# Knock-on electron spectrum of a heavy charged particle

## Premises and conventions

I derive the cross section $d\sigma/dT$ for a charged projectile to give a kinetic energy $T$ to an electron. Four premises set the range of validity of the result.

1. The electron, of mass $m$ and charge $-e$, is free and initially at rest.
2. The projectile is a point particle of mass $M$, charge $ze$ and total energy $E>M$. It is neither an electron nor a positron. I describe it by a complex scalar field (spin 0) or a Dirac field (spin 1/2), minimally coupled to the photon, so it has no form factor and no anomalous magnetic moment.
3. The collision is elastic, with the projectile and the electron as the whole final state. I keep the amplitude at its lowest order, $e^2$.
4. The incoming particles are unpolarised and the final spins are not observed. I therefore average over initial spins and sum over final ones.

I leave the ratio $M/m$ arbitrary during the derivation and specialise to a heavy projectile afterwards.

I use $\hbar=c=1$ and Heaviside–Lorentz units, so that $e^2=4\pi\alpha$ and the classical electron radius is $r_e=\alpha/m$. The metric is $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. The Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, and I abbreviate $\hat a=\gamma^\mu a_\mu$ for a four-vector $a$. The letter $\gamma$ without an index is the Lorentz factor of the projectile in the laboratory, the rest frame of the initial electron. With $\mathbf p$ the projectile's momentum and $\beta$ its speed,

$$
\gamma=\frac{E}{M},\qquad |\mathbf p|=\beta E=M\beta\gamma .
$$

One-particle states are normalised to $2k^0$ particles per unit volume, where $k^0$ is the particle's energy. The electron spinors then satisfy

$$
(\hat k-m)\,u(k)=0,\qquad \sum_{\text{spins}}u(k)\,\bar u(k)=\hat k+m ,
$$

and the spinors $U(p)$ of a spin-1/2 projectile satisfy the same relations with $M$ in place of $m$.

## Kinematics and the largest energy transfer

The projectile goes from four-momentum $p=(E,\mathbf p)$ to $p'$. The electron goes from $k=(m,\mathbf 0)$ to $k'=(m+T,\mathbf k')$. Conservation of four-momentum lets me write the transfer in two ways:

$$
q=k'-k=p-p'=(T,\mathbf k').
$$

The outgoing electron is on its mass shell, so $|\mathbf k'|^2=(m+T)^2-m^2=T(T+2m)$. The two invariants that I need are therefore

$$
t=q^2=T^2-|\mathbf k'|^2=-2mT, \tag{1}
$$

$$
s=(p+k)^2=(E+m)^2-|\mathbf p|^2=M^2+m^2+2mE. \tag{2}
$$

By (1), fixing the energy of the knock-on electron fixes the invariant momentum transfer.

The outgoing projectile is on its mass shell as well. Expanding $(p-q)^2=M^2$ and using $p^2=M^2$ gives

$$
2\,p\cdot q=t. \tag{3}
$$

Let $\theta$ be the laboratory angle between $\mathbf k'$ and $\mathbf p$. Then $p\cdot q=ET-|\mathbf p||\mathbf k'|\cos\theta$, and (3) together with (1) becomes $|\mathbf p||\mathbf k'|\cos\theta=(E+m)T$. Inserting $|\mathbf k'|$, I find

$$
\cos\theta=\frac{E+m}{|\mathbf p|}\sqrt{\frac{T}{T+2m}}. \tag{4}
$$

The right side is positive and increases with $T$. The electron thus leaves in the forward hemisphere, at an angle that tends to a right angle as $T\to0$ and closes as $T$ grows.

The condition $\cos\theta\le1$ limits the transfer. Squaring (4), it reads $(E+m)^2T\le|\mathbf p|^2(T+2m)$. When I collect the terms in $T$, their coefficient is $(E+m)^2-|\mathbf p|^2=s$, so the condition is $sT\le2m|\mathbf p|^2$. The largest transfer is

$$
T_{\max}=\frac{2m|\mathbf p|^2}{s}=\frac{2m\beta^2\gamma^2}{1+2\gamma m/M+m^2/M^2}, \tag{5}
$$

where the second form follows on dividing numerator and denominator by $M^2$.

The equation $p'^2=M^2$ also admits negative energies, so I confirm that the projectile's final energy $E-T$ is physical over the whole interval. With $|\mathbf p|^2=(E-M)(E+M)$,

$$
E-T_{\max}-M=(E-M)\left[1-\frac{2m(E+M)}{s}\right]=\frac{(E-M)(M-m)^2}{s}\ge0 .
$$

Every $T$ in $0<T\le T_{\max}$ is therefore allowed. For later use I divide $\beta^2=|\mathbf p|^2/E^2$ by the first form of (5):

$$
\frac{\beta^2}{T_{\max}}=\frac{s}{2mE^2}. \tag{6}
$$

## Flux and phase space

I start from the general expression for a two-body cross section in terms of the invariant amplitude $\mathcal M$, with a bar denoting the spin average and sum of premise 4:

$$
d\sigma=\frac{\overline{|\mathcal M|^2}}{4\sqrt{(k\cdot p)^2-m^2M^2}}\;d\Phi ,
$$

$$
d\Phi=(2\pi)^4\,\delta^4(p+k-p'-k')\,\frac{d^3k'}{(2\pi)^3\,2k'^0}\,\frac{d^3p'}{(2\pi)^3\,2p'^0}.
$$

Since $k\cdot p=mE$, the square root equals $m\sqrt{E^2-M^2}$, and the flux factor in the denominator is $4m|\mathbf p|$.

To remove the unobserved projectile, I write $d^3p'/(2p'^0)=d^4p'\,\delta(p'^2-M^2)\,\Theta(p'^0)$, with $\Theta$ the unit step function, and integrate over $p'$ with the four-dimensional delta function. The step function equals one for $T\le T_{\max}$ by the inequality just shown. What remains is

$$
d\Phi=\frac{1}{(2\pi)^2}\,\frac{d^3k'}{2k'^0}\;\delta\big((p-q)^2-M^2\big).
$$

Differentiating the electron's mass-shell relation gives $|\mathbf k'|\,d|\mathbf k'|=k'^0\,dT$. With $\varphi$ the azimuth about the beam, the measure and the argument of the delta function are

$$
\frac{d^3k'}{2k'^0}=\frac{|\mathbf k'|}{2}\,dT\,d\cos\theta\,d\varphi ,
$$

$$
(p-q)^2-M^2=2|\mathbf p||\mathbf k'|\cos\theta-2(E+m)T .
$$

The integral over $\cos\theta$ enforces (4) and supplies the factor $1/(2|\mathbf p||\mathbf k'|)$, provided that $T\le T_{\max}$. The spin-averaged squared amplitude is a Lorentz scalar built from the four momenta, hence a function of $s$ and $t$. It does not depend on $\varphi$, so the azimuthal integral gives $2\pi$. Collecting the factors,

$$
d\Phi=\frac{1}{(2\pi)^2}\cdot\frac{|\mathbf k'|}{2}\cdot\frac{2\pi}{2|\mathbf p||\mathbf k'|}\,dT=\frac{dT}{8\pi|\mathbf p|}.
$$

Dividing by the flux factor, I obtain

$$
\frac{d\sigma}{dT}=\frac{\overline{|\mathcal M|^2}}{32\pi m|\mathbf p|^2}. \tag{7}
$$

The phase space is uniform in $T$, so the shape of the spectrum is that of the squared amplitude.

## The one-photon amplitude

By premise 2 there is neither an exchange diagram nor an annihilation diagram. The two-photon vertex of a scalar projectile carries $e^2$ by itself and needs at least two more vertices, so it does not enter elastic scattering before order $e^4$. At order $e^2$ this leaves one diagram, in which a photon of four-momentum $q$ passes from the projectile to the electron.

The Feynman rules for a particle of charge $Q$ assign $-iQ\gamma^\mu$ to a Dirac vertex and $-iQ(p+p')^\mu$ to a scalar vertex. In a covariant gauge with parameter $\lambda$ the photon propagator is

$$
\frac{-i}{t}\left[g_{\mu\nu}-(1-\lambda)\frac{q_\mu q_\nu}{t}\right].
$$

I define the electron current $j^\mu$ and the projectile current $J^\mu$ by

$$
j^\mu=\bar u(k')\gamma^\mu u(k),\qquad
J^\mu=\begin{cases}(p+p')^\mu, & \text{spin }0,\\[2pt] \bar U(p')\gamma^\mu U(p), & \text{spin }1/2.\end{cases}
$$

The Dirac equation, applied to the left and to the right, gives

$$
q_\mu j^\mu=\bar u(k')(\hat k'-\hat k)u(k)=(m-m)\,\bar u(k')u(k)=0 .
$$

The term of the propagator that contains $\lambda$ therefore drops out, and the amplitude is the same in every such gauge:

$$
i\mathcal M=(ie\,j^\mu)\,\frac{-ig_{\mu\nu}}{t}\,(-ize\,J^\nu),\qquad
\mathcal M=-\frac{ze^2}{t}\,j\cdot J .
$$

The spins of the two particles are summed independently, so the square factorises into one tensor for each particle:

$$
\overline{|\mathcal M|^2}=\frac{z^2e^4}{t^2}\,L_{\mu\nu}H^{\mu\nu}. \tag{8}
$$

Here $L^{\mu\nu}$ is $j^\mu j^{\nu*}$ averaged over the initial and summed over the final electron spin, and $H^{\mu\nu}$ is formed from $J^\mu J^{\nu*}$ in the same way. Because (8) contains $z^2$, the spectrum at this order does not depend on the sign of the projectile's charge.

## The spin sums

The complex conjugate of the electron current is $j^{\nu*}=\bar u(k)\gamma^\nu u(k')$. The completeness relation of the spinors then turns the spin sum into a trace, with a factor 1/2 from the initial average:

$$
L^{\mu\nu}=\tfrac12\,\mathrm{Tr}\big[(\hat k'+m)\gamma^\mu(\hat k+m)\gamma^\nu\big].
$$

The trace of an odd number of Dirac matrices vanishes, which removes the terms linear in $m$. For the other terms I use

$$
\mathrm{Tr}(\gamma^\mu\gamma^\nu)=4g^{\mu\nu},\qquad
\mathrm{Tr}(\gamma^\rho\gamma^\mu\gamma^\sigma\gamma^\nu)=4\big(g^{\rho\mu}g^{\sigma\nu}-g^{\rho\sigma}g^{\mu\nu}+g^{\rho\nu}g^{\mu\sigma}\big),
$$

and get

$$
L^{\mu\nu}=2\big[k'^\mu k^\nu+k^\mu k'^\nu+(m^2-k\cdot k')\,g^{\mu\nu}\big].
$$

I now introduce the sums $K=k+k'$ and $P=p+p'$. Multiplying out shows that $K^\mu K^\nu-q^\mu q^\nu=2(k'^\mu k^\nu+k^\mu k'^\nu)$, and squaring $q=k'-k$ gives $t=2(m^2-k\cdot k')$. Hence

$$
L^{\mu\nu}=K^\mu K^\nu+t\,g^{\mu\nu}-q^\mu q^\nu. \tag{9}
$$

For a spin-1/2 projectile the same trace appears with $p$, $p'$ and $M$. There $p'-p=-q$, but (9) is even in $q$, so the result is (9) with $P$ in place of $K$. For a spin-0 projectile there is no spin sum, and the tensor is $P^\mu P^\nu$. I cover both cases by writing

$$
H^{\mu\nu}=P^\mu P^\nu+\eta\,\big(t\,g^{\mu\nu}-q^\mu q^\nu\big), \tag{10}
$$

with $\eta=0$ for spin 0 and $\eta=1$ for spin 1/2.

## Contracting the tensors

The contraction requires five scalar products. Two of them vanish by the mass-shell conditions:

$$
q\cdot K=k'^2-k^2=0,\qquad q\cdot P=p^2-p'^2=0 .
$$

Two more follow from $K^2+q^2=2k^2+2k'^2$ and its counterpart for the projectile:

$$
K^2=4m^2-t,\qquad P^2=4M^2-t .
$$

For the fifth I write $P=2p-q$ and $K=2k+q$, and use $q\cdot K=0$ followed by (3):

$$
K\cdot P=2\,p\cdot K=4\,k\cdot p+2\,q\cdot p=4mE+t .
$$

The part of (10) that both projectiles share then gives

$$
\begin{aligned}
L_{\mu\nu}P^\mu P^\nu&=(K\cdot P)^2+tP^2\\
&=(4mE+t)^2+t\,(4M^2-t)\\
&=16m^2E^2+4t\,(M^2+2mE)\\
&=16m^2E^2+4ts-4m^2t .
\end{aligned}
$$

The terms in $t^2$ cancel in the third line, and the last line uses $M^2+2mE=s-m^2$ from (2).

For the part proportional to $\eta$, I note from (9) that $q_\mu L^{\mu\nu}=tq^\nu-tq^\nu=0$, so the term $q^\mu q^\nu$ contributes nothing. The metric term picks out the trace of $L$, which is $K^2+4t-t=4m^2+2t$. Thus

$$
L_{\mu\nu}\big(t\,g^{\mu\nu}-q^\mu q^\nu\big)=4m^2t+2t^2 .
$$

On adding the two parts, the terms $\mp4m^2t$ cancel for spin 1/2, while $-4m^2t$ survives for spin 0:

$$
L_{\mu\nu}H^{\mu\nu}=16m^2E^2+4ts+\begin{cases}-4m^2t, & \text{spin }0,\\[2pt] 2t^2, & \text{spin }1/2.\end{cases} \tag{11}
$$

## The spectrum

I factor out the first term of (11) by defining $L_{\mu\nu}H^{\mu\nu}=16m^2E^2\,B(T)$. With $t=-2mT$, and with (6) for the first ratio, the remaining terms become

$$
\frac{4ts}{16m^2E^2}=-\frac{sT}{2mE^2}=-\beta^2\frac{T}{T_{\max}},
$$

$$
\frac{-4m^2t}{16m^2E^2}=\frac{mT}{2E^2},\qquad
\frac{2t^2}{16m^2E^2}=\frac{T^2}{2E^2}.
$$

Next I insert (8) into (7), with $e^4=16\pi^2\alpha^2$ and $t^2=4m^2T^2$:

$$
\frac{d\sigma}{dT}=\frac{1}{32\pi m|\mathbf p|^2}\cdot\frac{16\pi^2z^2\alpha^2}{4m^2T^2}\cdot16m^2E^2\,B
=\frac{2\pi z^2\alpha^2}{m\beta^2T^2}\,B .
$$

Since $\alpha^2/m=r_e^2m$, the knock-on spectrum for $0<T\le T_{\max}$, with $T_{\max}$ given by (5), is

$$
\boxed{\;\frac{d\sigma}{dT}=\frac{2\pi r_e^2\,m\,z^2}{\beta^2\,T^2}\,B(T)\;} \tag{12}
$$

where $B$ is $B_{1/2}$ for a spin-1/2 projectile and $B_0$ for a spin-0 projectile:

$$
B_{1/2}=1-\beta^2\frac{T}{T_{\max}}+\frac{T^2}{2E^2}, \tag{13}
$$

$$
B_0=1-\beta^2\frac{T}{T_{\max}}+\frac{mT}{2E^2}. \tag{14}
$$

The factor $1/T^2$ is the squared photon propagator. Both brackets tend to one as $T\to0$, so the leading term at small transfer depends on the projectile through its charge and speed, and not through its mass or spin.

### Reduction for a heavy projectile

The two brackets share the part $B_c=1-\beta^2T/T_{\max}$. It decreases with $T$ and reaches $1-\beta^2=1/\gamma^2$ at the end point, so both spectra are positive throughout. The last terms of (13) and (14) increase with $T$. Their ratios to $B_c$ are therefore largest at $T_{\max}$, where they take the values

$$
\delta_0=\frac{mT_{\max}}{2M^2},\qquad \delta_{1/2}=\frac{T_{\max}^2}{2M^2}. \tag{15}
$$

Equation (5) implies $T_{\max}<2m\beta^2\gamma^2$, and so

$$
\delta_0<\left(\frac{\beta\gamma m}{M}\right)^2,\qquad \delta_{1/2}<2\left(\frac{\beta^2\gamma^2m}{M}\right)^2 .
$$

For a heavy spin-0 projectile, in the sense $\beta\gamma m\ll M$, I can thus drop the last term of (14) and write

$$
\frac{d\sigma}{dT}\simeq\frac{2\pi r_e^2\,m\,z^2}{\beta^2\,T^2}\left(1-\beta^2\frac{T}{T_{\max}}\right), \tag{16}
$$

which differs from (12) by a fraction of at most $\delta_0$. The same expression represents the spin-1/2 spectrum to within a fraction $\delta_{1/2}$.

## Two static limits

To identify the origin of the term $-\beta^2T/T_{\max}$, I rewrite (12) in the centre-of-momentum frame. Let $p_*$ be the momentum of either particle there and $\vartheta$ the scattering angle. No energy is exchanged in that frame, so $t=-4p_*^2\sin^2(\vartheta/2)$. Comparison with (1) gives

$$
T=T_{\max}\sin^2\frac{\vartheta}{2},\qquad p_*^2=\frac{mT_{\max}}{2}=\frac{m^2|\mathbf p|^2}{s}.
$$

With the solid angle $d\Omega=2\pi\sin\vartheta\,d\vartheta$, the first relation yields $dT=T_{\max}\,d\Omega/(4\pi)$, and (12) becomes

$$
\frac{d\sigma}{d\Omega}=\frac{z^2\alpha^2}{4\beta^2p_*^2\sin^4(\vartheta/2)}\,B. \tag{17}
$$

First I let $M\to\infty$ at fixed $\gamma$. The projectile becomes a static Coulomb centre, $p_*\to m\beta\gamma$, and the last terms of (13) and (14) vanish. Both brackets tend to $1-\beta^2\sin^2(\vartheta/2)$, and (17) is the lowest-order Mott cross section of an electron of speed $\beta$.

Then I take the opposite limit, $m\to\infty$ at fixed $E$ and $M$, in which the target becomes the static centre and $p_*\to|\mathbf p|$. Now $T_{\max}\to0$, so $B_{1/2}$ again tends to $1-\beta^2\sin^2(\vartheta/2)$. For spin 0, equation (6) lets me write (14) as

$$
B_0=1-\beta^2\left(1-\frac{m^2}{s}\right)\sin^2\frac{\vartheta}{2},
$$

and $m^2/s\to1$ gives $B_0\to1$.

The factor $1-\beta^2\sin^2(\vartheta/2)$ thus appears when the particle moving in the static field has spin 1/2, and is absent when it has spin 0. For a heavy projectile the moving particle is the electron, so the term $-\beta^2T/T_{\max}$ in (16) comes from the electron's spin.

## Number and energy above a threshold

The integral of (12) diverges at $T=0$, so I count electrons above a threshold $T_0$, with $0<T_0<T_{\max}$. I abbreviate

$$
C=\frac{2\pi r_e^2\,m\,z^2}{\beta^2},\qquad \Lambda=\ln\frac{T_{\max}}{T_0}.
$$

Integrating $CB/T^2$ term by term from $T_0$ to $T_{\max}$ gives the cross section above threshold:

$$
\sigma_>=C\left[\frac1{T_0}-\frac1{T_{\max}}-\frac{\beta^2\Lambda}{T_{\max}}+a\right]. \tag{18}
$$

The last terms of (14) and (13) contribute $a=m\Lambda/(2E^2)$ for spin 0 and $a=(T_{\max}-T_0)/(2E^2)$ for spin 1/2.

Weighting the spectrum with $T$ before integrating gives

$$
S_>=\int_{T_0}^{T_{\max}}T\,\frac{d\sigma}{dT}\,dT=C\left[\Lambda-\beta^2\left(1-\frac{T_0}{T_{\max}}\right)+b\right], \tag{19}
$$

with $b=m(T_{\max}-T_0)/(2E^2)$ for spin 0 and $b=(T_{\max}^2-T_0^2)/(4E^2)$ for spin 1/2.

To pass from one electron to a layer of matter, I add two premises: the electrons scatter independently, and the projectile crosses the layer along its normal with $E$ held fixed. A layer of mass per area $X$, made of atoms of atomic number $Z$ and mass $m_a$, holds $n=ZX/m_a$ electrons per unit area. The mean spectrum produced per projectile is then $dN/dT=n\,d\sigma/dT$. The mean number of electrons struck above threshold is $N=n\sigma_>$, and the mean energy handed to them is $\Delta E=nS_>$.

## Carbon ions in aluminium

I take fully stripped carbon ions with $z$ = 6, mass number 12 and mass 12 amu, at a kinetic energy of 400 MeV per nucleon. The target is an aluminium layer with $Z$ = 13, atomic mass 26.98 amu and $X$ = 0.1 g/cm². I set the threshold at $T_0$ = 50 keV.

As a model, I assume that the ion is a point charge of spin 0 and that all $Z$ electrons of each atom are free and at rest. The numbers below belong to this model. To restore ordinary units I read $m$ and $M$ as rest energies, with $m$ = 511.0 keV and $r_e$ = 2.818 × 10⁻¹³ cm.

The ion has a rest energy of 11.18 GeV and a total energy of 15.98 GeV. Hence $\gamma$ = 1.429 and $\beta^2$ = 0.5106. Equation (5) puts the end of the spectrum at $T_{\max}$ = 1.066 MeV.

The bounds (15) are $\delta_0$ = 2.2 × 10⁻⁹ and $\delta_{1/2}$ = 4.5 × 10⁻⁹. Each spectrum exceeds (16) by a fraction between zero and its own bound. Replacing the assumed spin 0 by spin 1/2 would therefore change the spectrum by a fraction of at most 4.5 × 10⁻⁹, the larger of the two.

The prefactor is $C$ = 1.80 × 10⁻²³ MeV cm², and the layer holds $n$ = 2.90 × 10²² electrons per cm², so that $nC$ = 0.522 MeV. Equations (4), (14) and (12) then give the emission angle, the bracket and the spectrum:

| $T$ (keV) | $\theta$ (degrees) | $B_0$ | $d\sigma/dT$ (cm²/MeV) | $dN/dT$ (per MeV) |
|---|---|---|---|---|
| 50 | 72.4 | 0.976 | 7.02 × 10⁻²¹ | 204 |
| 100 | 65.3 | 0.952 | 1.71 × 10⁻²¹ | 49.7 |
| 200 | 55.5 | 0.904 | 4.06 × 10⁻²² | 11.8 |
| 500 | 36.7 | 0.761 | 5.47 × 10⁻²³ | 1.59 |
| 1000 | 10.2 | 0.521 | 9.37 × 10⁻²⁴ | 0.272 |

At the end point the electron moves along the beam, and the bracket has fallen to 0.489.

Where does the bracket bend the spectrum away from the $1/T^2$ law? I plot $dN/dT$ from $T_0$ to $T_{\max}$ for the carbon ions at 400 MeV per nucleon in 0.1 g/cm² of aluminium, together with the result for $B=1$, a straight line on logarithmic axes. The two nearly coincide at the threshold, where the electrons are most numerous, and separate toward the end point, where the spectrum lies lower by a factor of 2.0.

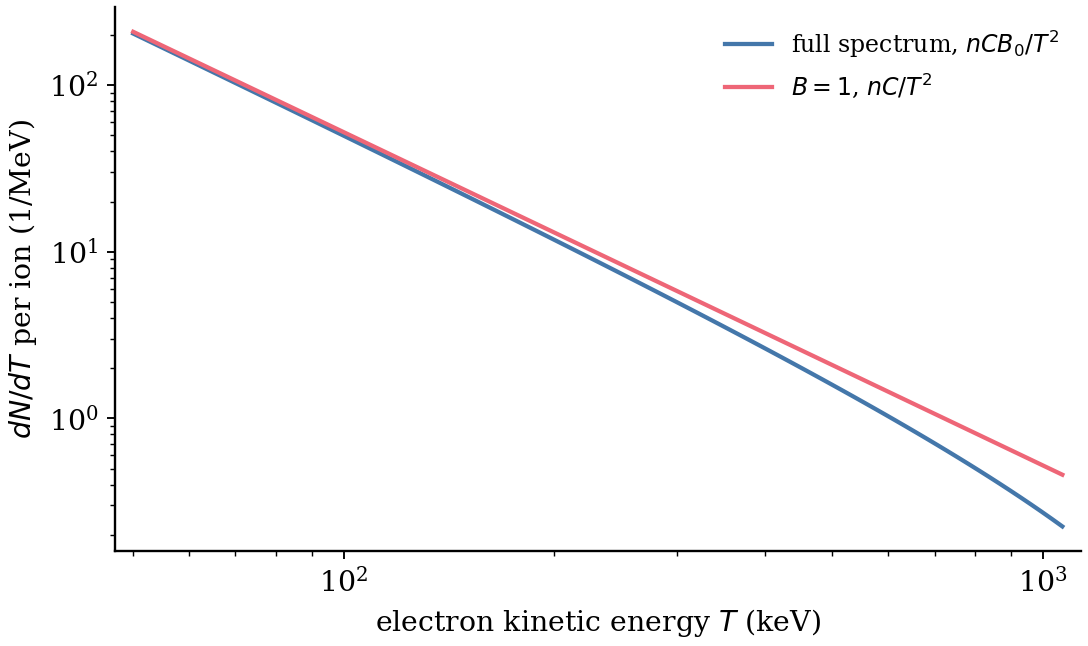

From (18), the cross section above threshold is $\sigma_>$ = 3.16 × 10⁻²² cm² per electron, so each ion produces on average $N$ = 9.18 knock-on electrons above 50 keV. Setting $B=1$ over the same interval would give 9.94; the bracket lowers the count by 7.7 percent.

From (19), these electrons receive $\Delta E$ = 1.34 MeV per ion, a fraction 2.8 × 10⁻⁴ of the ion's kinetic energy. Their mean kinetic energy is $\Delta E/N$ = 146 keV.